\textbf{Question.} In the time-continuum limit, the transfer matrix of the McCoy--Wu layered Ising model gives the chain
\begin{equation}
H=-\sum_i J_i\sigma^z_i\sigma^z_{i+1}-\sum_i h_i\sigma^x_i .
\end{equation}
My fields are uniform, $h_i=h$, and my bonds independently take the values $J_0\lambda^{\pm1}$ with equal probability, $\lambda>1$. What is the smallest calculation that yields the infinite-randomness exponents?

\textbf{Answer.} Two or three spins give the decimation rules; two basis functions give the exponents. The $\sigma$ are Pauli matrices, couplings are positive, $k_B=1$, and $[\cdot]$ denotes the disorder average.

\emph{Two spins.} The parity $\sigma^x_1\sigma^x_2$ splits a pair into two blocks, with levels $\pm\sqrt{J^2+(h_1\pm h_2)^2}$. The lowest two form one spin, whose field is half their splitting:
\begin{equation}
\tilde h=\frac{\sqrt{J^2+(h_1+h_2)^2}-\sqrt{J^2+(h_1-h_2)^2}}{2}\simeq\frac{h_1h_2}{J}
\end{equation}
for $J\gg h_1,h_2$. In this limit the moments add.

\emph{Three spins.} Keep a field on the middle spin alone. For parallel or antiparallel outer spins the lowest level is $-\sqrt{h^2+(J_1\pm J_2)^2}$. Half the difference is the new bond:
\begin{equation}
\tilde J=\frac{\sqrt{h^2+(J_1+J_2)^2}-\sqrt{h^2+(J_1-J_2)^2}}{2}\simeq\frac{J_1J_2}{h}
\end{equation}
for $h\gg J_1,J_2$. With an assumed $\lambda=10$ and $h=J_0$, a strong bond gives $\tilde h/h=0.0990$, against 0.100 from the limiting rule. Two weak bonds give $\tilde J/h=0.00990$, against 0.0100.

\emph{Flow.} Take two premises: the limiting rules are applied repeatedly to the largest coupling $\Omega$, and the distributions approach exponentials. Put $\Gamma=\ln(\Omega_0/\Omega)$, $\zeta=\ln(\Omega/J)$, $\beta=\ln(\Omega/h)$. Decimation adds two $\zeta$ or two $\beta$, so their densities $P(\zeta)$, $R(\beta)$ obey
\begin{equation}\label{flow}
\dot P=\partial_\zeta P+R(0)\,P*P+\bigl(P(0)-R(0)\bigr)P
\end{equation}
and its counterpart with $P\leftrightarrow R$. The dot means $\partial_\Gamma$, the star convolution.

Inserting $P=pe^{-p\zeta}$, $R=qe^{-q\beta}$ gives $\dot p=\dot q=-pq$. Thus $q-p\equiv1/z$ is constant; take it non-negative. Each decimation removes one cluster, so the cluster density obeys $\dot n=-(p+q)n$. Absorbing an integration constant in $\Omega_0$,
\begin{equation}\label{sol}
p=\frac{1}{z(e^{\Gamma/z}-1)},\qquad n\propto pq=\frac{1}{4z^2\sinh^2(\Gamma/2z)} .
\end{equation}
With $\mu(\beta)$ the mean cluster moment, $M=R\mu$ obeys
\begin{equation}
\dot M=\partial_\beta M+2p\,R*M+(q-p)M .
\end{equation}
This closes on two basis functions: $\mu=u+v\beta$ gives $\dot u=v$, $\dot v=pqu$.

\emph{Criticality.} For $z\to\infty$, $p=q=1/\Gamma$, so $R=e^{-\beta/\Gamma}/\Gamma$. The cluster spacing is $L=1/n\propto\Gamma^2$, hence $\ln(\Omega_0/\Omega)\propto L^{1/2}$. The growing solution of $\ddot u=u/\Gamma^2$ is
\begin{equation}
u\propto\Gamma^\phi,\qquad \phi(\phi-1)=1,\qquad \phi=\frac{1+\sqrt5}{2}=1.618.
\end{equation}
A spin survives in a cluster with probability $n[\mu]\propto\Gamma^{\phi-2}$. Assume that the average correlation scales as the probability that two spins at distance $r$ survive independently to $\Gamma^2\propto r$. Then $[\langle\sigma^z_0\sigma^z_r\rangle]\propto r^{-(2-\phi)}$, with $2-\phi=0.382$.

\emph{Comparison with general disorder.} For any densities with finite $a=[e^{-s\zeta}]$ and $b=[e^{s\beta}]$, Eq.~\eqref{flow} and its counterpart give
\begin{equation}
\partial_\Gamma(ab)=(ab-1)\bigl(R(0)\,a+P(0)\,b\bigr).
\end{equation}
A root of $ab=[(J/h)^s]=1$ is therefore conserved. For exponentials $ab=pq/\bigl((p+s)(q-s)\bigr)$, whose nonzero root is $s=1/z$. So the bare couplings fix $z$ through
\begin{equation}
[(J/h)^{1/z}]=1 .
\end{equation}
This root merges with $s=0$ at $[\ln J]=[\ln h]$, the critical point.

\emph{Your binary bonds.} The condition becomes
\begin{equation}
\cosh\frac{\ln\lambda}{z}=\Bigl(\frac{h}{J_0}\Bigr)^{1/z},
\end{equation}
with a positive solution for $J_0<h<\lambda J_0$, the paramagnetic Griffiths phase. For small $\delta=\ln(h/J_0)$, $z\simeq\ln^2\lambda/(2\delta)$. Equation~\eqref{sol} leaves its critical form at $\Gamma\sim z$, defining a length $\xi\propto z^2\propto\delta^{-2}$, so $\nu=2$.

For $\Gamma\gg z$, $n\propto\Omega^{1/z}$ and $u$ grows linearly in $\Gamma$. Treat the clusters surviving at $\Omega=T$ as free spins with moments of order $u$. Curie's law gives their contribution to the longitudinal susceptibility,
\begin{equation}
\chi\propto\frac{nu^2}{T}\propto T^{1/z-1}\ln^2\frac{\Omega_0}{T}.
\end{equation}
This contribution diverges as $T\to0$ for $z\ge1$. For $\lambda=10$ and an assumed $h/J_0=2$, $z=3.59$ and $1/z-1=-0.721$: the model's susceptibility diverges as $T\to0$ away from criticality.

The plot below shows $z$ against $h/J_0$ for binary bonds with $\lambda=10$, together with the small-$\delta$ form $\ln^2\lambda/(2\delta)$. The two diverge together at the critical point $h=J_0$, but at larger fields the full solution lies lower and falls toward zero as $h\to\lambda J_0$. It crosses $z=1$ at $h/J_0=\cosh(\ln\lambda)=5.05$, so the cluster contribution to $\chi$ diverges only in the part of the Griffiths phase up to this field.

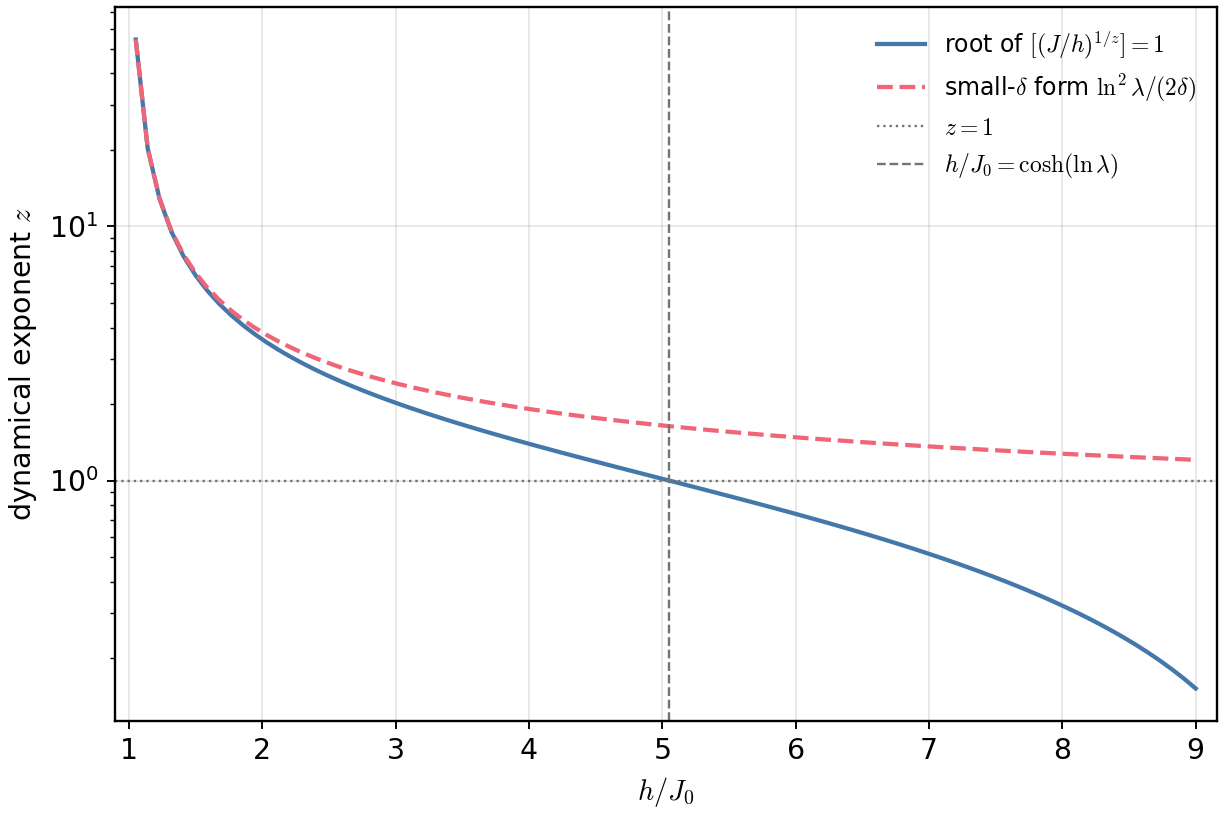

